# Coherent and Compton scattering from a filled K shell

A photon scattered by two bound electrons either leaves them in their ground state or transfers energy to them. The first process is coherent, or elastic, scattering. The second is inelastic, or Compton, scattering, a name that here covers both ionisation and excitation to discrete levels. We derive the two intensities for a filled K shell, find the mean energy transfer, and evaluate the results for a model of the K shell of silicon.

## Premises and conventions

We use SI units. The electron has mass $m$ and charge $-e$. The Bohr radius, the Hartree energy, the fine-structure constant and the classical electron radius are

$$
a_0=\frac{4\pi\varepsilon_0\hbar^2}{me^2},\qquad
E_h=\frac{\hbar^2}{ma_0^2},\qquad
\alpha=\frac{\hbar}{mca_0},\qquad
r_e=\frac{e^2}{4\pi\varepsilon_0mc^2}.
$$

The incident photon has energy $E=\hbar\omega$, wave vector $\mathbf k$ and real unit polarisation vector $\boldsymbol\eta$. Primes mark the scattered photon. The scattering angle $\vartheta$ is the full angle between $\mathbf k$ and $\mathbf k'$, and $\hbar(\mathbf k-\mathbf k')$ is the momentum that the photon gives up. The symbol $\mathbf q$ without an index denotes $\mathbf k-\mathbf k'$ for elastic scattering, so that

$$
q=\frac{2E}{\hbar c}\sin\frac{\vartheta}{2}. \tag{1}
$$

The derivation rests on four premises.

**P1. Target.** Two nonrelativistic electrons move around a nucleus fixed at the origin, and no other electrons are present. Their mutual repulsion is represented by replacing the nuclear charge number with an effective charge $Z$. The Hamiltonian is

$$
H_0=\hat h(1)+\hat h(2),\qquad
\hat h=\frac{\mathbf p^2}{2m}-\frac{Ze^2}{4\pi\varepsilon_0 r}. \tag{2}
$$

**P2. Initial state.** Both electrons occupy the 1s orbital of $\hat h$,

$$
\varphi(r)=\frac{e^{-r/a}}{\sqrt{\pi a^3}},\qquad a=\frac{a_0}{Z},\qquad
\hat h\varphi=-B\varphi,\qquad B=\frac{\hbar^2}{2ma^2}=\frac{Z^2E_h}{2}. \tag{3}
$$

The spatial state $|0\rangle=\varphi(r_1)\varphi(r_2)$ is symmetric, so the Pauli principle requires the spins to form a singlet. This ground state is nondegenerate and has energy $-2B$. The eigenstates of $H_0$ are written $|n\rangle$, and their excitation energies above the ground state are $W_n$, with $W_0=0$. A sum over $n$ includes the integral over the continuum.

**P3. Coupling.** The radiation field enters through $\mathbf p\to\mathbf p+e\mathbf A$ in the Coulomb gauge. We keep the term quadratic in $\mathbf A$,

$$
H'=\frac{e^2}{2m}\sum_{j=1}^{2}\mathbf A(\mathbf r_j)^2, \tag{4}
$$

and treat it in first order. The model omits the second-order contribution of the terms linear in $\mathbf A$, and it omits the coupling of the field to the spins. Since $H'$ does not act on spin, every final state is a singlet, and the spin factor drops out of all matrix elements.

**P4. Closure approximation.** The energy of the scattered photon is not resolved. In the sum over final states, each term is evaluated with the elastic values of the scattered energy and of the wave-vector transfer. The sum is then extended over all eigenstates, including those with $W_n\ge E$, which energy conservation excludes.

## The cross section in Thomson units

In a quantisation volume $\mathcal V$ the vector potential is

$$
\mathbf A(\mathbf r)=\sum_{\mathbf k,\boldsymbol\eta}\sqrt{\frac{\hbar}{2\varepsilon_0\mathcal V\omega}}\;\boldsymbol\eta\left(\hat b_{\mathbf k\boldsymbol\eta}\,e^{i\mathbf k\cdot\mathbf r}+\hat b^\dagger_{\mathbf k\boldsymbol\eta}\,e^{-i\mathbf k\cdot\mathbf r}\right),
$$

where $\hat b$ and $\hat b^\dagger$ annihilate and create photons. Scattering annihilates the incident photon and creates one in another mode. The square $\mathbf A^2$ contains this pair of operators twice, once in each order, and the resulting factor 2 cancels the 1/2 in Eq. (4). The matrix element for the transition $0\to n$ is therefore

$$
\langle n;\mathbf k'\boldsymbol\eta'|H'|0;\mathbf k\boldsymbol\eta\rangle
=\frac{e^2\hbar}{2m\varepsilon_0\mathcal V\sqrt{\omega\omega'}}\,(\boldsymbol\eta\cdot\boldsymbol\eta')\,M_n(\mathbf k-\mathbf k'), \tag{5}
$$

with the electronic amplitude

$$
M_n(\mathbf q)=\langle n|\rho_{\mathbf q}|0\rangle,\qquad
\rho_{\mathbf q}=e^{i\mathbf q\cdot\mathbf r_1}+e^{i\mathbf q\cdot\mathbf r_2}. \tag{6}
$$

Energy conservation fixes the scattered energy at $E_n'=\hbar\omega'=E-W_n$. For a given direction of observation it also fixes the wave-vector transfer, which we call $\mathbf q_n$.

Fermi's golden rule gives the transition rate as $2\pi/\hbar$ times the squared modulus of Eq. (5) times the density of final photon states. For one polarisation and a solid angle $d\Omega$, that density per unit energy is $\mathcal V\omega'^2d\Omega/[(2\pi)^3\hbar c^3]$. Dividing the rate by the incident flux $c/\mathcal V$ gives

$$
\frac{d\sigma_n}{d\Omega}
=\frac{\mathcal V}{c}\,\frac{2\pi}{\hbar}\,
\frac{e^4\hbar^2(\boldsymbol\eta\cdot\boldsymbol\eta')^2|M_n|^2}{4m^2\varepsilon_0^2\mathcal V^2\omega\omega'}\,
\frac{\mathcal V\omega'^2}{(2\pi)^3\hbar c^3}
=r_e^2(\boldsymbol\eta\cdot\boldsymbol\eta')^2\,\frac{E_n'}{E}\,|M_n(\mathbf q_n)|^2. \tag{7}
$$

The factor $r_e^2(\boldsymbol\eta\cdot\boldsymbol\eta')^2$ is the Thomson cross section of one electron. Summed over the two final polarisations, $(\boldsymbol\eta\cdot\boldsymbol\eta')^2$ equals 1 for incident polarisation perpendicular to the scattering plane and $\cos^2\vartheta$ for incident polarisation in that plane. An unpolarised beam is an equal mixture of the two, so that

$$
\left(\frac{d\sigma}{d\Omega}\right)_{\!T}=r_e^2\,\frac{1+\cos^2\vartheta}{2}. \tag{8}
$$

An intensity in *Thomson units* is a differential cross section divided by the Thomson cross section for the same polarisation conditions. The polarisation factor is common to all final states and cancels in this ratio. By Eq. (7), the elastic intensity and the inelastic intensity before closure is applied are

$$
I_{\rm el}=|M_0(\mathbf q)|^2,\qquad
\tilde I_{\rm inel}=\sum_{0<W_n<E}\left(1-\frac{W_n}{E}\right)|M_n(\mathbf q_n)|^2. \tag{9}
$$

## The form factor and the elastic intensity

The form factor of one electron is the Fourier transform of its probability density,

$$
f_1(q)=\langle\varphi|e^{i\mathbf q\cdot\mathbf r}|\varphi\rangle=\int|\varphi(r)|^2e^{i\mathbf q\cdot\mathbf r}\,d^3r .
$$

Take the polar axis along $\mathbf q$ and let $\mu$ be the cosine of the polar angle. The density is spherical, so the angular integral can be done first:

$$
2\pi\int_{-1}^{1}e^{iqr\mu}\,d\mu=4\pi\,\frac{\sin qr}{qr}.
$$

Inserting the orbital of Eq. (3) leaves

$$
f_1=\frac{4}{a^3q}\int_0^\infty r\,e^{-2r/a}\sin qr\,dr .
$$

The sine is the imaginary part of $e^{iqr}$, and $\int_0^\infty re^{-sr}dr=1/s^2$ whenever $s$ has a positive real part. With $s=2/a-iq$,

$$
\int_0^\infty r\,e^{-2r/a}\sin qr\,dr
=\operatorname{Im}\frac{1}{(2/a-iq)^2}
=\frac{4q/a}{(4/a^2+q^2)^2}.
$$

Hence $f_1=16/(4+q^2a^2)^2$, or

$$
\boxed{f_1=\frac{1}{(1+x^2)^2},\qquad x=\frac{qa}{2}=\frac{qa_0}{2Z}.} \tag{10}
$$

The form factor is real and positive. It equals 1 at $q=0$, as normalisation requires, and decreases monotonically with $q$. Equation (1) and the relation $a_0=\hbar/(\alpha mc)$ express its argument through the photon energy and the angle:

$$
x=\frac{E}{Z\alpha mc^2}\sin\frac{\vartheta}{2}. \tag{11}
$$

In the elastic amplitude $M_0=\langle0|\rho_{\mathbf q}|0\rangle$, each exponential acts on one electron and gives $f_1$, while the other electron contributes its norm, 1. Thus $M_0=2f_1$, and

$$
\boxed{I_{\rm el}=4f_1^2=\frac{4}{(1+x^2)^4}.} \tag{12}
$$

This result uses P1 to P3 and is independent of the closure approximation, because $W_0=0$.

## Closure and the inelastic intensity

Premise P4 makes three changes in the inelastic sum of Eq. (9). It replaces $1-W_n/E$ by 1, it replaces $\mathbf q_n$ by $\mathbf q$, and it removes the upper limit on $W_n$. The result is

$$
I_{\rm inel}=\sum_{n\ne0}|M_n(\mathbf q)|^2=\sum_{n}|M_n(\mathbf q)|^2-|M_0(\mathbf q)|^2. \tag{13}
$$

The same operator $\rho_{\mathbf q}$ now stands in every term. The completeness relation $\sum_n|n\rangle\langle n|=1$ therefore turns the unrestricted sum into a ground-state expectation value:

$$
I_{\rm tot}=\sum_n\langle0|\rho_{\mathbf q}^\dagger|n\rangle\langle n|\rho_{\mathbf q}|0\rangle
=\langle0|\rho_{\mathbf q}^\dagger\rho_{\mathbf q}|0\rangle .
$$

Multiplying out the two factors gives two terms in which an electron is paired with itself and two cross terms:

$$
\rho_{\mathbf q}^\dagger\rho_{\mathbf q}
=2+e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}+e^{-i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}.
$$

In the product state of P2 the expectation value of each cross term factorises into an integral over $\mathbf r_1$ and an integral over $\mathbf r_2$. One is $f_1$ and the other is its complex conjugate, so each cross term gives $f_1^2$. Therefore

$$
I_{\rm tot}=2+2f_1^2. \tag{14}
$$

Subtracting the elastic intensity $4f_1^2$, as Eq. (13) prescribes, yields

$$
\boxed{I_{\rm inel}=2\left(1-f_1^2\right)=2\left[1-\frac{1}{(1+x^2)^4}\right].} \tag{15}
$$

Equations (14) and (15) hold under P1 to P4.

### Which final states contribute

The different prefactors, 4 in Eq. (12) and 2 in Eq. (15), can be traced to the final states. Split the orbital that has received the momentum $\hbar\mathbf q$ into its projection on $\varphi$ and a remainder $\chi$:

$$
e^{i\mathbf q\cdot\mathbf r}\varphi=f_1\varphi+\chi,\qquad
\langle\varphi|\chi\rangle=0,\qquad
\langle\chi|\chi\rangle=1-f_1^2. \tag{16}
$$

The orthogonality follows from the definition of $f_1$. The norm of $\chi$ follows because multiplication by a phase factor leaves the norm of $\varphi$ equal to 1. Applying Eq. (16) to each electron gives

$$
\rho_{\mathbf q}|0\rangle=2f_1\,\varphi(1)\varphi(2)+\big[\chi(1)\varphi(2)+\varphi(1)\chi(2)\big]. \tag{17}
$$

In the first term both electrons lead to the same state, so their amplitudes add before squaring and give $(2f_1)^2$. The two terms in the bracket are orthogonal to each other, so their squared norms add and give $2(1-f_1^2)$, which reproduces Eq. (15). Each of them keeps one electron in $\varphi$. In this model an inelastic event therefore promotes one electron and leaves the other in the 1s orbital.

Expanding $\chi$ in the other eigenfunctions $\varphi_\nu$ of $\hat h$, discrete and continuous, resolves the inelastic intensity into these promotions:

$$
I_{\rm inel}=2\sum_{\nu\ne1s}\left|\langle\varphi_\nu|e^{i\mathbf q\cdot\mathbf r}|\varphi\rangle\right|^2. \tag{18}
$$

Equation (18) shows where the absence of other electrons in P1 enters. Suppose that further orbitals of the same $\hat h$ are doubly occupied in a single Slater determinant. The Pauli principle then forbids promotions into them, and their terms drop out of the sum. Every term is nonnegative, so Eq. (15) is an upper bound on the closure intensity from the K shell of such a determinant.

### Limits and crossover

For $x\ll1$, the binomial series gives $f_1^2=1-4x^2+O(x^4)$, and so

$$
I_{\rm el}=4-16x^2+O(x^4),\qquad I_{\rm inel}=8x^2+O(x^4).
$$

At $q=0$ the shell scatters like a single charge of amplitude 2. The inelastic intensity vanishes there because $\rho_{\mathbf q}$ reduces to a constant, which cannot connect orthogonal states. For $x\gg1$, the elastic intensity falls as $4/x^8$ and the inelastic intensity tends to 2, one Thomson unit for each electron.

Since $I_{\rm el}$ decreases and $I_{\rm inel}$ increases monotonically with $x$, they cross once. Setting $4f_1^2=2(1-f_1^2)$ gives $f_1^2=1/3$, that is $(1+x^2)^4=3$. The crossover lies at

$$
x_c=\sqrt{3^{1/4}-1}, \tag{19}
$$

which is 0.562. Both intensities equal 4/3 at this point.

The two limits and the crossover between them appear in the figure, which plots Eqs. (12), (14) and (15) against $x$, the only variable through which the photon energy, the angle and the effective charge enter. The elastic intensity falls from 4 towards zero, while the closure inelastic intensity rises from zero, overtakes it at $x_c$ = 0.562 and saturates at 2. Their sum drops from 4, where the amplitudes of the two electrons add, to 2, where their intensities add.

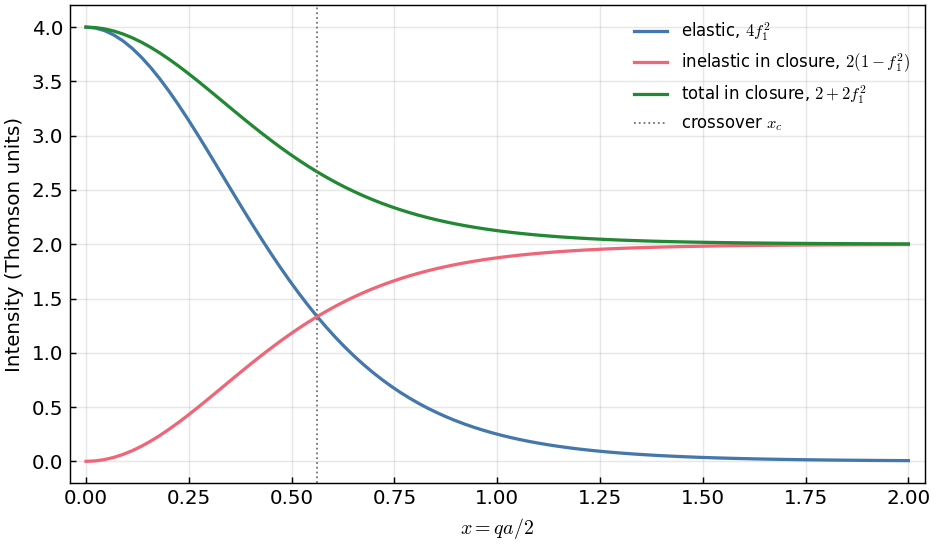

## Energy transfer and the first correction to closure

### The mean energy transfer

Premise P4 sets the ratio $W_n/E$ to zero in every term. To find the size of this ratio, we weight each term of the closure sum with its excitation energy. Because $(H_0+2B)|n\rangle=W_n|n\rangle$, completeness gives

$$
\sum_nW_n|M_n(\mathbf q)|^2=\langle0|\rho_{\mathbf q}^\dagger\,(H_0+2B)\,\rho_{\mathbf q}|0\rangle .
$$

Insert Eq. (17) and write $H_0+2B$ as the sum of $\hat h+B$ for the two electrons. Since $(\hat h+B)\varphi=0$ and $\langle\varphi|\chi\rangle=0$, the elastic term and all cross terms vanish, leaving $2\langle\chi|\hat h+B|\chi\rangle$. The first of these two relations also allows $\chi$ to be replaced by $\chi+f_1\varphi=e^{i\mathbf q\cdot\mathbf r}\varphi$ without changing the value.

The phase factor commutes with the potential and shifts the momentum by $\hbar\mathbf q$, so

$$
e^{-i\mathbf q\cdot\mathbf r}\,\hat h\,e^{i\mathbf q\cdot\mathbf r}
=\hat h+\frac{\hbar\,\mathbf q\cdot\mathbf p}{m}+E_R,\qquad
E_R=\frac{\hbar^2q^2}{2m}=4x^2B .
$$

Here $E_R$ is the recoil energy of a free electron initially at rest. The mean momentum in the real bound orbital $\varphi$ is zero, so $\langle\chi|\hat h+B|\chi\rangle=E_R$. We obtain the f-sum rule for two electrons,

$$
\sum_nW_n|M_n(\mathbf q)|^2=2E_R. \tag{20}
$$

The elastic term carries no weight in this sum. Dividing by Eq. (15) therefore gives the mean energy transfer of the inelastic events at fixed $q$:

$$
\overline W=\frac{E_R}{1-f_1^2}=B\,\frac{4x^2}{1-(1+x^2)^{-4}}. \tag{21}
$$

For $x>0$ we have $\overline W>E_R$, because $0<1-f_1^2<1$. We also have $\overline W>B$, because the convex function $(1+x^2)^{-4}$ of $x^2$ lies above its tangent $1-4x^2$. The mean transfer tends to $B$ as $x\to0$, and its ratio to $E_R$ tends to 1 as $x\to\infty$.

### The term linear in the energy transfer

The sum rule also fixes the first term that closure leaves out. Let $w_n=W_n/E$. The law of cosines, with $E_n'=E(1-w_n)$, gives

$$
q_n^2=\frac{E^2+E_n'^2-2EE_n'\cos\vartheta}{(\hbar c)^2}
=q^2(1-w_n)+\left(\frac{E}{\hbar c}\right)^2w_n^2 .
$$

Group together the states of equal energy, and let $n$ now label the levels. By spherical symmetry, the sum of $|M_n|^2$ over one level is independent of the direction of the wave-vector transfer, and we write it as $G_n(q^2)$. Expanding a term of Eq. (9) at fixed $q$ and $\vartheta$ gives

$$
(1-w_n)\,G_n(q_n^2)=G_n(q^2)-w_n\left(1+q^2\frac{d}{dq^2}\right)G_n(q^2)+O(w_n^2).
$$

We keep the extension of the sum over all levels. The terms of order zero then add up to $I_{\rm inel}$. The $W_n$ do not depend on $q$, so the linear terms can be summed with Eq. (20) before differentiating. Since $E_R$ is proportional to $q^2$, the derivative contributes as much as the constant 1 in the bracket, and

$$
\delta I=-\frac1E\left(1+q^2\frac{d}{dq^2}\right)2E_R
=-\frac{4E_R}{E}
=-\frac{4E}{mc^2}\,(1-\cos\vartheta). \tag{22}
$$

The last form follows from Eq. (1). Half of $\delta I$ comes from the factor $E_n'/E$ and half from the change in the wave-vector transfer. Relative to the closure value,

$$
\frac{\delta I}{I_{\rm inel}}=-\frac{2\overline W}{E}. \tag{23}
$$

The linear term is thus small compared with Eq. (15) when $2\overline W\ll E$. By the two inequalities for $\overline W$, this requires both $2B\ll E$ and $2E_R\ll E$.

## The effective charge

To assign a value to $Z$ for a nucleus of charge number $Z_N$, we choose the value that minimises the expectation value, in the state of P2, of the two-electron Hamiltonian with the full nuclear attraction and the Coulomb repulsion.

In the orbital $\varphi$ the mean kinetic energy is $\hbar^2/(2ma^2)=Z^2E_h/2$, and the mean of $1/r$ is $1/a$. Each electron therefore has the nuclear attraction energy $-Z_NZE_h$. The repulsion follows from the form factor. The Fourier transform of $1/r$ is $4\pi/q^2$, and the mean of $e^{i\mathbf q\cdot(\mathbf r_1-\mathbf r_2)}$ is $f_1^2$, so

$$
\left\langle\frac1{r_{12}}\right\rangle
=\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,f_1^2
=\frac{4}{\pi a}\int_0^\infty\frac{dx}{(1+x^2)^4}
=\frac{5}{8a}.
$$

The substitution $x=\tan t$ turns the last integral into $\int_0^{\pi/2}\cos^6t\,dt=5\pi/32$. The total energy is then

$$
\mathcal E(Z)=\left(Z^2-2Z_NZ+\tfrac58Z\right)E_h .
$$

This parabola has its minimum where $2Z-2Z_N+5/8=0$, that is at

$$
Z=Z_N-\frac5{16}. \tag{24}
$$

## Numerical illustration: the silicon K shell

Take silicon, with $Z_N$ = 14, an unpolarised beam of energy 20 keV, and a scattering angle of 150°. We assume the isolated two-electron shell of P1 with the effective charge of Eq. (24), and all the numbers that follow are those of this model.

The effective charge is $Z$ = 13.6875. Equation (3) gives an orbital radius $a$ = 0.0387 Å and a model binding energy $B$ = 2.55 keV. Equation (1) gives $q$ = 19.6 Å$^{-1}$, so that $x$ = 0.378 and, by Eq. (10), $f_1$ = 0.765. The Thomson unit of Eq. (8) is 6.95 × 10⁻²⁶ cm²/sr at this angle. Multiplying the intensities by this unit gives the cross sections per K shell.

| Contribution | Formula | Intensity (Thomson units) | Cross section (cm²/sr) |
|---|---|---|---|
| Elastic | $4f_1^2$ | 2.34 | 1.63 × 10⁻²⁵ |
| Inelastic, in closure | $2(1-f_1^2)$ | 0.829 | 5.76 × 10⁻²⁶ |
| Total, in closure | $2+2f_1^2$ | 3.17 | 2.20 × 10⁻²⁵ |

The inelastic part makes up 26.2 % of the total and reaches 41.5 % of its large-$x$ limit of 2. By Eq. (11), the largest value of $x$ at this photon energy occurs in backscattering and is 0.392. This is below $x_c$, so the elastic intensity of the model shell exceeds its closure inelastic intensity at every angle. Equations (11) and (19) place the crossover in backscattering at a photon energy of 28.7 keV.

At 150° the recoil energy is $E_R$ = 1.46 keV, which is smaller than $B$. The mean energy transfer of Eq. (21) is $\overline W$ = 3.52 keV, or 17.6 % of the photon energy. The linear correction of Eq. (22) is $\delta I$ = −0.292, whose magnitude is 35 % of the closure value. Through first order in the energy transfer, the inelastic intensity is therefore 0.54 Thomson units, against 0.83 in closure, while the elastic intensity remains 2.34 Thomson units.